\section*{Sodium overshoot on quartz in calcium-bearing rinse water}

\subsection*{Model and claim}

I treat a quartz surface in rinse water that carries sodium and calcium ions. Sodium is metal 1 and calcium is metal 2. Both adsorb on one shared set of equivalent Langmuir sites, and each adsorbed ion, whatever its charge, takes one site. Calcium displaces sodium through the vacant sites: a sodium ion desorbs, and a calcium ion adsorbs on a site that is free.

Let $\theta_1$ and $\theta_2$ be the occupied fractions of the sites. The adsorption rate per vacant site is $a_i$, with the constant solution concentration included in it. The desorption rate per occupied site is $d_i$. All four constants are positive and independent of coverage. With a dot for the time derivative,
\begin{equation}
\dot\theta_1=a_1(1-\theta_1-\theta_2)-d_1\theta_1,\qquad
\dot\theta_2=a_2(1-\theta_1-\theta_2)-d_2\theta_2,
\label{eq:model}
\end{equation}
and the surface starts empty, $\theta_1(0)=\theta_2(0)=0$.

At equilibrium both rates vanish, so $\theta_i^*=(a_i/d_i)v^*$, where $v^*$ is the vacant fraction. The three fractions add up to 1, which gives
\begin{equation}
v^*=\frac{d_1d_2}{D},\quad
\theta_1^*=\frac{a_1d_2}{D},\quad
\theta_2^*=\frac{a_2d_1}{D},\quad
D=a_1d_2+a_2d_1+d_1d_2 .
\label{eq:equilibrium}
\end{equation}

I say that metal 1 overshoots if $\theta_1(t)>\theta_1^*$ at some finite time $t$. The claim is
\begin{equation}
\text{metal 1 overshoots}\iff d_1>d_2 ,
\label{eq:claim}
\end{equation}
for all positive $a_1$ and $a_2$. For $d_1=d_2$ both coverages rise as a single exponential with one common rate.

\subsection*{First derivation: solve for the coverage}

I write the model as $\dot{\boldsymbol\theta}=\boldsymbol a-M\boldsymbol\theta$ with
\begin{equation}
M=\begin{pmatrix}a_1+d_1&a_1\\a_2&a_2+d_2\end{pmatrix}.
\label{eq:matrix}
\end{equation}
The deviation from equilibrium decays through the eigenvalues of $M$, which are the roots of
\begin{equation}
p(\lambda)=(a_1+d_1-\lambda)(a_2+d_2-\lambda)-a_1a_2 .
\label{eq:charpoly}
\end{equation}
They are
\begin{equation}
\lambda_\pm=\tfrac12\left(a_1+a_2+d_1+d_2\pm\Delta\right),\quad
\Delta=\sqrt{(a_1+d_1-a_2-d_2)^2+4a_1a_2}.
\label{eq:eigenvalues}
\end{equation}
Since $a_1a_2>0$, they are real and distinct. Their sum is positive and their product is $D>0$, so both are positive.

The coverage of metal 1 therefore has the form
\begin{equation}
\theta_1(t)=\theta_1^*+A\,e^{-\lambda_-t}+B\,e^{-\lambda_+t}.
\label{eq:form}
\end{equation}
The empty start gives $\theta_1(0)=0$ and $\dot\theta_1(0)=a_1$, hence $A+B=-\theta_1^*$ and $\lambda_-A+\lambda_+B=-a_1$. I solve these two equations and insert $\theta_1^*=a_1d_2/(\lambda_+\lambda_-)$:
\begin{equation}
A=\frac{a_1(\lambda_--d_2)}{\lambda_-\Delta},\qquad
B=-\frac{a_1(\lambda_+-d_2)}{\lambda_+\Delta}.
\label{eq:amplitudes}
\end{equation}

The signs follow from two values of $p$. First, $p(a_2+d_2)=-a_1a_2<0$, so $a_2+d_2$ lies between the roots. Thus $\lambda_+>a_2+d_2>d_2$, and $B<0$. Second,
\begin{equation}
p(d_2)=(\lambda_--d_2)(\lambda_+-d_2)=a_2(d_1-d_2).
\label{eq:key}
\end{equation}
The factor $\lambda_+-d_2$ is positive, so $\lambda_--d_2$, and with it $A$, has the sign of $d_1-d_2$.

Now I factor out the slow mode:
\begin{equation}
\theta_1(t)-\theta_1^*=e^{-\lambda_-t}\left[A+B\,e^{-\Delta t}\right].
\label{eq:bracket}
\end{equation}
Because $B<0$, the bracket increases strictly, from $-\theta_1^*$ at $t=0$ towards $A$ at long times. If $A>0$, it passes through zero once and stays positive. If $A\le0$, it is negative at every finite time. Overshoot thus occurs if and only if $A>0$, that is, if and only if $d_1>d_2$.

For $d_1=d_2=d$ the eigenvalues are $\lambda_-=d$ and $\lambda_+=a_1+a_2+d$. Then $A=0$ and
\begin{equation}
\theta_i(t)=\frac{a_i}{a_1+a_2+d}\left[1-e^{-(a_1+a_2+d)t}\right],
\label{eq:equal}
\end{equation}
where the formula for metal 2 follows by exchange of the labels. This completes the first derivation.

\subsection*{Times and heights from the explicit solution}

For $d_1>d_2$ the zero of the bracket gives the time $t_c$ at which $\theta_1$ crosses its equilibrium value. The zero of $\dot\theta_1$ gives the time $t_m$ of the maximum:
\begin{equation}
t_m=\frac1\Delta\ln\frac{\lambda_+-d_2}{\lambda_--d_2},\qquad
t_c=t_m-\frac1\Delta\ln\frac{\lambda_+}{\lambda_-}.
\label{eq:times}
\end{equation}
At the maximum $\lambda_+B\,e^{-\lambda_+t_m}=-\lambda_-A\,e^{-\lambda_-t_m}$. I use this to eliminate the fast mode:
\begin{equation}
\theta_1(t_m)=\theta_1^*\left[1+\left(\frac{\lambda_-}{d_2}-1\right)e^{-\lambda_-t_m}\right].
\label{eq:peak}
\end{equation}

For a model rinse I assume $a_1=$ 0.2 s$^{-1}$, $d_1=$ 0.1 s$^{-1}$, $a_2=$ 0.05 s$^{-1}$ and $d_2=$ 0.002 s$^{-1}$. Sodium crosses its equilibrium coverage at 0.382 s and peaks at 9.80 s. The peak coverage is 51.7 \% of the sites, against 7.14 \% at equilibrium.

Time $t$ runs along a logarithmic axis in the plot of both coverages, with the rate constants fixed at $a_1=$ 0.2 s$^{-1}$, $d_1=$ 0.1 s$^{-1}$, $a_2=$ 0.05 s$^{-1}$ and $d_2=$ 0.002 s$^{-1}$. Sodium rises far above the horizontal line that marks its equilibrium coverage, then falls back towards it, while calcium climbs throughout.

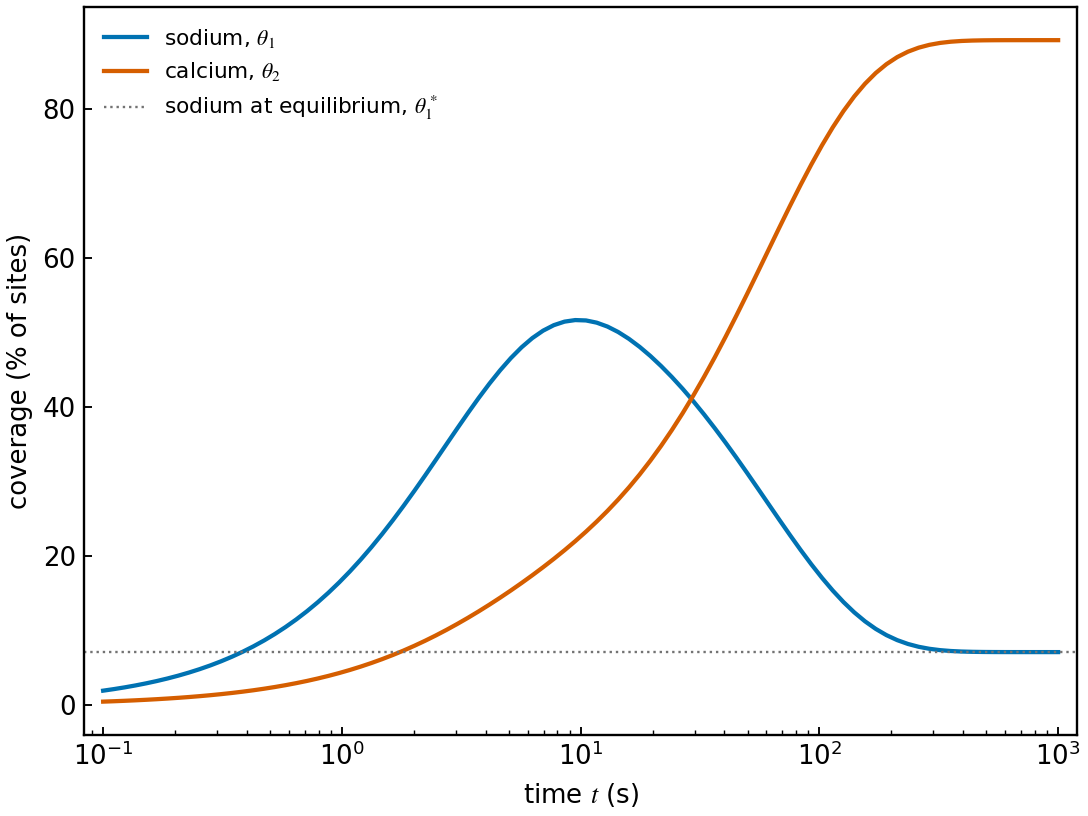

The vacant sites show how this comes about. At the peak $\dot\theta_1=0$, so the vacant fraction is $d_1\theta_1(t_m)/a_1$, which is 25.9 \%. At equilibrium it is 3.57 \%. Sodium is in momentary balance with a surface that calcium has yet to fill.

To turn coverage into areal density I take the basal plane of quartz and assume one site per surface unit cell. The cell is a rhombus with side $a$ and an angle of 120 degrees, so the site density is
\begin{equation}
n_s=\frac{2}{\sqrt3\,a^2}.
\label{eq:density}
\end{equation}
At 298 K the compiled lattice constant is $a=$ 4.9137 \AA\ (Sutter 2016), and $n_s$ is 4.78 nm$^{-2}$. If the rinse stops at the peak, the model surface holds 2.13 sodium ions per nm$^2$ more than at equilibrium.

A longer rinse removes this excess. Since $B<0$, the excess coverage is smaller than $A\,e^{-\lambda_-t}$. It is therefore below a tolerance $\varepsilon<A$ for every
\begin{equation}
t\ge\frac1{\lambda_-}\ln\frac A\varepsilon .
\label{eq:rinse}
\end{equation}
For $\varepsilon$ equal to 1 \% of the sites, this bound is 240 s in the model.

I now vary $a_1$ alone, with two further assumed values, and compare the affinities $K_i=a_i/d_i$:

\begin{center}
\begin{tabular}{ccccc}
$a_1$ (s$^{-1}$) & $K_1/K_2$ (\%) & $t_m$ (s) & $\theta_1^*$ (\%) & $\theta_1(t_m)$ (\%)\\
\hline
0.02 & 0.800 & 13.4 & 0.763 & 9.20\\
0.2 & 8 & 9.80 & 7.14 & 51.7\\
5 & 200 & 1.67 & 65.8 & 97.0
\end{tabular}
\end{center}

Sodium overshoots in all three rows. In the last row it has the larger affinity and the larger equilibrium coverage, and it still overshoots. The comparison of $d_1$ with $d_2$ decides, and the comparison of $K_1$ with $K_2$ does not.

\subsection*{Second derivation: follow the signs of the net rates}

Here I use neither eigenvalues nor an explicit solution of the coupled problem. Let $J_i=\dot\theta_i$. Differentiating the model equations gives
\begin{equation}
\dot J_1=-(a_1+d_1)J_1-a_1J_2,\qquad
\dot J_2=-a_2J_1-(a_2+d_2)J_2,
\label{eq:rates}
\end{equation}
with $J_1(0)=a_1$ and $J_2(0)=a_2$ from the empty start.

\paragraph{Approach to equilibrium.} Let $E=J_1^2/a_1+J_2^2/a_2$. The rate equations give
\begin{equation}
\tfrac12\dot E=-(J_1+J_2)^2-\frac{d_1J_1^2}{a_1}-\frac{d_2J_2^2}{a_2}
\le-\min(d_1,d_2)\,E .
\label{eq:lyapunov}
\end{equation}
So $E$, $J_1$ and $J_2$ tend to zero. Since $\boldsymbol J=-M(\boldsymbol\theta-\boldsymbol\theta^*)$ and $\det M=D>0$, the coverages tend to $\theta_1^*$ and $\theta_2^*$.

\paragraph{A combination that starts at zero.} Let $u=a_2J_1-a_1J_2$. Then $u(0)=0$, and the rate equations give
\begin{equation}
\dot u=-d_2u-a_2(d_1-d_2)J_1,
\label{eq:u}
\end{equation}
or, after multiplication by $e^{d_2t}$,
\begin{equation}
\frac{d}{dt}\left(e^{d_2t}u\right)=-a_2(d_1-d_2)\,e^{d_2t}J_1 .
\label{eq:uint}
\end{equation}
As long as $J_1$ stays positive, $u$ takes the sign opposite to that of $d_1-d_2$.

\paragraph{Case $d_1<d_2$.} Suppose $J_1$ reaches zero, for the first time at $t_1$. Before $t_1$ it is positive, so $u(t_1)>0$. But $u(t_1)=-a_1J_2(t_1)$, hence $J_2(t_1)<0$ and $\dot J_1(t_1)=-a_1J_2(t_1)>0$. A first arrival at zero from above requires $\dot J_1(t_1)\le0$. This contradiction shows that $J_1>0$ at all times. The coverage $\theta_1$ rises strictly towards its limit $\theta_1^*$ and stays below it, so there is no overshoot.

\paragraph{Case $d_1=d_2=d$.} Now $\dot u=-du$ with $u(0)=0$, so $u=0$ at all times and $a_1J_2=a_2J_1$. The rate equations reduce to
\begin{equation}
\dot J_i=-(a_1+a_2+d)J_i .
\label{eq:single}
\end{equation}
Integrating twice from the empty start gives one exponential for each metal, as in equation (\ref{eq:equal}). There is no overshoot.

\paragraph{Case $d_1>d_2$.} I first show that $J_1$ reaches zero. Suppose instead that $J_1>0$ at all times. Then $e^{d_2t}u$ decreases strictly from zero. Pick a time $t_0>0$ and set $c=-e^{d_2t_0}u(t_0)>0$. For $t\ge t_0$ this gives $-u\ge c\,e^{-d_2t}$, and therefore
\begin{equation}
a_1J_2=a_2J_1-u>c\,e^{-d_2t}.
\label{eq:lower}
\end{equation}
On the other hand, the second rate equation with $J_1>0$ gives $\dot J_2<-(a_2+d_2)J_2$, and so
\begin{equation}
J_2<a_2\,e^{-(a_2+d_2)t}\qquad(t>0).
\label{eq:upper}
\end{equation}
The upper bound decays faster than the lower one because $a_2>0$. At long times the two contradict each other, so $J_1$ does reach zero.

Let $t_1$ be the first such time. Then $u(t_1)<0$, which means $J_2(t_1)>0$, and $\dot J_1(t_1)=-a_1J_2(t_1)<0$. The pair of rates enters the quadrant $J_1<0$, $J_2>0$.

It cannot leave this quadrant:
\begin{itemize}
\item At an exit through $J_1=0$ with $J_2>0$, $J_1$ would have to arrive from below, but $\dot J_1=-a_1J_2<0$.
\item At an exit through $J_2=0$ with $J_1<0$, $J_2$ would have to arrive from above, but $\dot J_2=-a_2J_1>0$.
\item An exit through $J_1=J_2=0$ would, by uniqueness for linear equations, make both rates zero at all times, against $J_1(0)=a_1>0$.
\end{itemize}
After $t_1$ the coverage $\theta_1$ thus falls strictly towards its limit $\theta_1^*$. It lies above this limit at every finite time from $t_1$ on, which is an overshoot. The three cases together prove the claim (\ref{eq:claim}).

With the labels exchanged, the first case also shows that metal 2 rises without overshoot when $d_1>d_2$. In the model rinse calcium climbs steadily while sodium rises and falls.

\subsection*{What each route assumes}

Both routes rest on the model: equivalent shared sites, one site per ion, exchange through vacant sites, constant positive $a_i$ and $d_i$, and an empty surface at the start.

\paragraph{First route.} It needs a linear system with constant coefficients, so that the coverage is a sum of two exponentials. The condition $a_1a_2>0$ keeps the two eigenvalues distinct. The empty start enters through $\theta_1(0)=0$ and $\dot\theta_1(0)=a_1$, which fix $A$ and $B$. In return the route yields the crossing time, the peak and the rinse bound.

\paragraph{Second route.} It uses the constancy of the coefficients when the rates are differentiated, and the positivity of both $d_i$ in the proof that equilibrium is reached. The condition $a_2>0$ separates the two bounds in the case $d_1>d_2$. The empty start enters through $J_1(0)>0$ and $u(0)=0$. From the model equations,
\begin{equation}
u=a_1d_2\theta_2-a_2d_1\theta_1 ,
\label{eq:ucoverage}
\end{equation}
so a surface preloaded with sodium alone starts with $u(0)<0$, and the sign argument above does not apply to it as it stands. The route gives the criterion and the order of rise and fall, without the times.